The logarithmic thin-film limit of secondary enhancement

1. Premises and notation

A film containing two elements, i and j, is irradiated with monochromatic X-rays that can ionise the K shells of both. The K line of j is taken to lie above the K edge of i and below its own edge, and the K line of i below both edges. Line i is then produced by two routes. In primary fluorescence the incident beam ionises i directly. In secondary fluorescence the beam ionises j, and a photon of line j goes on to ionise i. The relative enhancement R is the ratio of the secondary to the primary count in line i. We derive R and its limiting form for small thickness from the following premises.

(a) The film is a homogeneous slab 0 ≤ z ≤ t, with the depth z measured from the illuminated face. It is laterally unbounded; Section 6 treats a finite width. Its surroundings return no radiation to it.

(b) Photons travel in straight lines and are attenuated according to the Beer–Lambert law. Any interaction removes a photon. Scattered photons and ejected electrons are not followed, and the faces neither reflect nor refract.

(c) The K emission of each element is treated as a single line. A K vacancy in i or j gives a photon of that line with probability ωᵢ or ωⱼ, and the emission is isotropic.

(d) The beam enters at an angle ψ₁ to the surface. A detector of small solid angle Ω views the whole film from the illuminated side at an angle ψ₂ to the surface. Both angles are fixed and nonzero.

All attenuation and absorption coefficients are linear coefficients of the film, with the dimension of inverse length. The total attenuation coefficient is μ₀ for the incident beam, μ for line j and μᵢ for line i. The part of μ that is due to K-shell photoabsorption by element i is τᵢ, so that τᵢ ≤ μ. The parts of μ₀ that are due to K-shell photoabsorption by i and by j are τᵢ₀ and τⱼ₀. The optical thickness of the film for line j is

x = μt.

We use the exponential integrals

Eₙ(u) = ∫₁^∞ v⁻ⁿ exp(−uv) dv.   (1)

Differentiation under the integral sign gives dEₙ/du = −Eₙ₋₁(u). Direct integration gives E₂(0) = 1 and E₃(0) = 1/2. A change of variable turns E₁(u) into the integral of exp(−v)/v from u to infinity.

2. Absorption of a photon emitted at a given depth

Let a photon of line j start at depth z′. By isotropy, it heads into a solid angle dΩ′ with probability dΩ′/4π. It survives a distance r with probability exp(−μr), and it is then absorbed by i within the next dr with probability τᵢ dr. The volume element is dV = r² dr dΩ′, so the probability of absorption by i in dV is

τᵢ exp(−μr) dV/(4πr²).

The straight path between two points of a slab lies inside the slab, so the same μ applies along the whole path.

Now sum over a layer of thickness dz at depth z. Let s = |z − z′|, and let ρ be the lateral distance from the emitter, so that r² = ρ² + s². A ring in the layer has the volume 2πρ dρ dz, and at fixed s we have ρ dρ = r dr. The probability of absorption by i in the layer is therefore G(s) dz, with

G(s) = (τᵢ/2) ∫ₛ^∞ exp(−μr) dr/r = (τᵢ/2) E₁(μs).   (2)

3. Average over a uniform source

If line j is emitted uniformly through the film, z′ has the probability density 1/t. The probability that an emitted photon is absorbed by i anywhere in the film is

P = (1/t) ∫₀ᵗ dz′ ∫₀ᵗ dz G(|z − z′|).   (3)

The integrand depends on the two depths through their separation s. For a given s, the shallower of the two points ranges over a length t − s, and it may be either the emitter or the absorber. Pairs with separation between s and s + ds thus fill an area 2(t − s) ds of the square of integration. With s = wt,

P = (τᵢ/t) ∫₀ᵗ (t − s) E₁(μs) ds = τᵢt ∫₀¹ (1 − w) E₁(xw) dw.   (4)

To obtain a closed form, put u = μs and integrate by parts, using E₁ = −dE₂/du and E₂ = −dE₃/du:

∫₀ˣ (x − u) E₁(u) du = x E₂(0) − ∫₀ˣ E₂(u) du = x − 1/2 + E₃(x).

It follows that

P = (τᵢ/μ) {1 − [1/2 − E₃(x)]/x}.   (5)

A fraction τᵢ/μ of all interactions of line j are absorptions by i. The expression in braces is therefore the probability that the photon interacts at all, and [1/2 − E₃(x)]/x is the probability that it escapes. Equation (5) holds for any thickness. Its derivation uses no special property of the K shell: if τᵢ is replaced by the full photoabsorption coefficient of element i, P becomes the probability of absorption by that element in any shell.

4. The thin-film limit and its remainder

We first separate the singular part of E₁. Define

Ein(u) = ∫₀ᵘ [1 − exp(−v)] dv/v.

Split the integral for E₁(u) at v = 1, and between u and 1 write exp(−v)/v as 1/v − [1 − exp(−v)]/v. This gives

E₁(u) = −ln u − [Ein(1) − Ein(u)] + E₁(1).

The combination Ein(1) − E₁(1) is a standard integral representation of Euler's constant, γ = 0.5772. Hence

E₁(u) = −γ − ln u + Ein(u).   (6)

For v > 0 we have 0 < 1 − exp(−v) < v. The integrand of Ein thus lies between 0 and 1, and 0 < Ein(u) < u for u > 0.

Insert (6) into the last form of (4), with ln(xw) = ln x + ln w. The elementary integrals needed are

∫₀¹ (1 − w) dw = 1/2,

∫₀¹ (1 − w) ln w dw = −1 + 1/4 = −3/4,

∫₀¹ (1 − w) w dw = 1/6.

The terms −γ − ln x contribute (−γ − ln x)/2 to the integral in (4), and the term −ln w contributes +3/4. By the third integral, the term Ein(xw) contributes a positive amount smaller than x/6. Taking out a factor 1/2, we find

P = (τᵢt/2) [Λ + δ],  with 0 < δ < x/3,   (7)

where

Λ = 3/2 − γ − ln x.

For x < 1 the quantity Λ is positive, and as x → 0 it grows while δ tends to zero. The thin-film limit is therefore

P ≈ (τᵢt/2) [3/2 − γ − ln(μt)],  for μt ≪ 1.   (8)

By (7), the probability P exceeds this expression by a fraction smaller than x/(3Λ).

5. Origin of the logarithm

The logarithm can be traced to particular directions of emission by doing the average in the other order. Let c be the absolute value of the cosine of the angle between the photon's direction and the film normal. For isotropic emission c is uniform between 0 and 1. For a uniform source, the normal distance to the face that the photon is approaching is ξt, with ξ also uniform between 0 and 1. The path to that face has the length ξt/c. The probability of an interaction, averaged over ξ, is

p(c) = ∫₀¹ [1 − exp(−ξx/c)] dξ = 1 − (c/x)[1 − exp(−x/c)],   (9)

and P = (τᵢ/μ) ∫₀¹ p(c) dc.

Applying the inequalities v − v²/2 < 1 − exp(−v) < v to the first form of (9) gives

x/(2c) − x²/(6c²) < p(c) < x/(2c).   (10)

In any fixed direction with c > 0, the interaction probability thus becomes proportional to t as the film is thinned. Its coefficient, however, varies as 1/c, and the integral of 1/c diverges at c = 0. The expansion to first order in t cannot be interchanged with the average over directions.

For x < 1, divide the range of c at c = x. Since p ≤ 1, the directions with c < x contribute at most x to the integral of p. By (10), the directions with x < c < 1 contribute (x/2) ln(1/x), less an amount smaller than x/6. The logarithm therefore comes from the second range, in which the leading term x/(2c) gives the same contribution for each decade of c. That range ends where the slant path t/c equals the attenuation length 1/μ. A thinner film has more decades of c above this cutoff.

6. How wide the film must be

Let the film be cut to a convex outline, with every emitter at a lateral distance of at least L from the edge. Convexity ensures that paths between the remaining points are unchanged. The absorptions that are lost, compared with the unbounded slab, all lie at ρ > L.

Restricting the ring integral that led to (2) to ρ > L raises its lower limit from s to √(L² + s²). The loss per unit depth is then at most (τᵢ/2) E₁(μ√(L² + s²)). Because E₁ decreases with its argument, this is at most (τᵢ/2) E₁(μL). Integration over the depth bounds the loss ΔP by (τᵢt/2) E₁(μL). Dividing by (7), we obtain for x < 1

ΔP/P < E₁(μL)/Λ.   (11)

From (1), E₁(u) < exp(−u)/u. The condition μL ≫ 1 is therefore sufficient for the film to count as wide, and (8) applies when t ≪ 1/μ ≪ L.

7. The relative enhancement

We return to the unbounded slab and include the attenuation of the incident and detected beams. Define

a = μ₀/sin ψ₁,  b = μᵢ/sin ψ₂.

An incident photon reaches depth z with probability exp(−az), and its path through a layer dz has the length dz/sin ψ₁. A photon of line i that starts at depth z towards the detector leaves the film with probability exp(−bz). The primary count per incident photon is thus

N₁ = (Ω/4π) ωᵢ (τᵢ₀/sin ψ₁) ∫₀ᵗ exp[−(a + b)z] dz.   (12)

The number of photons of line j created in dz′ is ωⱼ(τⱼ₀/sin ψ₁) exp(−az′) dz′. Each produces a K vacancy of i in dz with probability G dz, and that vacancy is detected in the same way as a primary one. The secondary count is

N₂ = (Ω/4π) ωᵢ (ωⱼτⱼ₀/sin ψ₁) ∫₀ᵗ dz′ ∫₀ᵗ dz exp(−az′ − bz) G(|z − z′|).   (13)

In the ratio R = N₂/N₁, the solid angle, the yield ωᵢ and the factor 1/sin ψ₁ cancel. By (3), G/(tP) is a normalised weight on the square of depths. Writing ⟨…⟩ for the average with this weight, we have

R = κPC,  with κ = ωⱼτⱼ₀/τᵢ₀,   (14)

where C is ⟨exp(−az′ − bz)⟩ divided by the mean of exp[−(a + b)z] over the thickness.

To bound C, measure depths from the mid-plane, ζ = z − t/2 and ζ′ = z′ − t/2, and put y = (a + b)t/2. The denominator of C is exp(−y) sinh(y)/y. The numerator is exp(−y)⟨exp(−aζ′ − bζ)⟩. Reflection in the mid-plane reverses both ζ and ζ′ and leaves the weight unchanged, so the odd part of the exponential averages to zero:

C = (y/sinh y) ⟨cosh(aζ′ + bζ)⟩.

Since |aζ′ + bζ| ≤ y, the average lies between 1 and cosh y, and

y/sinh y ≤ C ≤ y coth y.   (15)

For small y the two bounds are 1 − y²/6 and 1 + y²/3, up to terms of order y⁴. Attenuation of the incident and detected beams thus changes R by a relative amount of second order in the thickness.

For a direct evaluation, (13) can be reduced to a single integral. At fixed separation s, integration over the shallower point gives the factor {1 − exp[−(a + b)(t − s)]}/(a + b). This is multiplied by exp(−bs) when the absorber is the deeper point and by exp(−as) when the emitter is. Dividing by (12) and putting s = wt gives

R = (κτᵢt/2) ∫₀¹ E₁(xw) [exp(−atw) + exp(−btw)] {1 − exp[−2y(1 − w)]}/{1 − exp(−2y)} dw.   (16)

Combining (7), (14) and (15) gives the limiting form. Under premises (a) to (d), for μt ≪ 1 and (a + b)t ≪ 1,

R ≈ (ωⱼτⱼ₀/τᵢ₀)(τᵢt/2) [3/2 − γ − ln(μt)].   (17)

The angles ψ₁ and ψ₂ do not appear in this limit. The primary count vanishes as t, the secondary count as t² ln(1/μt), and their ratio as t ln(1/μt). The enhancement therefore tends to zero, but R/t has no finite limit: according to (17), it rises by (κτᵢ/2) ln 10 for each tenfold reduction of the thickness.

8. Illustration: a model Ni–Cr resistor film

Take a model Ni–Cr film of thickness t = 1 μm, with Ni as element j and Cr as element i, and assume the ordering of lines and edges stated in Section 1. Let ψ₁ = ψ₂ = 45°. The following round values are assumed parameters, and the results are those of this model.

Attenuation of the Ni K line: μ = 900 cm⁻¹
Cr K-shell absorption of the Ni K line: τᵢ = 450 cm⁻¹
Attenuation of the incident beam: μ₀ = 360 cm⁻¹
Ni K-shell absorption of the incident beam: τⱼ₀ = 270 cm⁻¹
Cr K-shell absorption of the incident beam: τᵢ₀ = 45 cm⁻¹
Attenuation of the Cr K line: μᵢ = 1100 cm⁻¹
Ni K fluorescence yield: ωⱼ = 0.4

The attenuation length of the Ni K line is 1/μ = 11.1 μm, so that x = 0.0900 and Λ = 3.33. The logarithmic formula (8) gives P ≈ 0.0749 for the probability that a Ni K photon ionises a Cr K shell. The closed form (5) gives 0.0756. This is larger by 0.89%, within the bound x/(3Λ) = 0.901%. If the emitting region lies at least L = 50 μm from the edge of the film, (11) limits the relative loss in P to 0.062%.

The remaining factors in (14) are κ = 2.40 and C. With y = 0.103, the bounds (15) place C between 0.9982 and 1.0036, and numerical integration of (16) gives C = 0.9994. The Cr K line is enhanced by R = 18.1%, compared with 18.0% from the logarithmic limit (17).

Thinning the same model film at fixed coefficients gives the following values.

t (μm) | R from (16) (%) | R from (17) (%) | R/t from (16) (μm⁻¹)
1 | 18.1 | 18.0 | 0.181
0.1 | 3.04 | 3.04 | 0.304
0.01 | 0.429 | 0.429 | 0.429

The steps in the last column approach the predicted (κτᵢ/2) ln 10 = 0.124 μm⁻¹ per decade. Scaling the enhancement of the 1 μm film in proportion to thickness would give 0.181% at 0.01 μm. The model's enhancement at that thickness, 0.429%, is larger by a factor of 2.36.

The enhancement per unit thickness, R/t, is plotted against t for the same coefficients and ψ₁ = ψ₂ = 45°, with a horizontal line for proportional scaling from the 1 μm film. As the film is thinned, the full result (16) does not level off but joins the straight line of the limit (17), which rises by 0.124 μm⁻¹ per decade. The limit falls visibly below the full result as t approaches the attenuation length 1/μ = 11.1 μm.

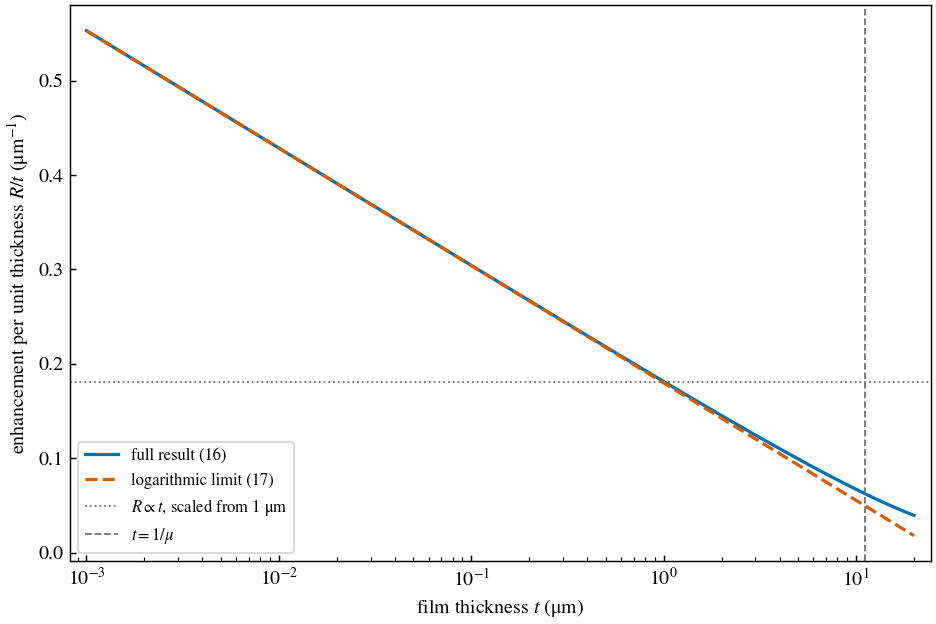

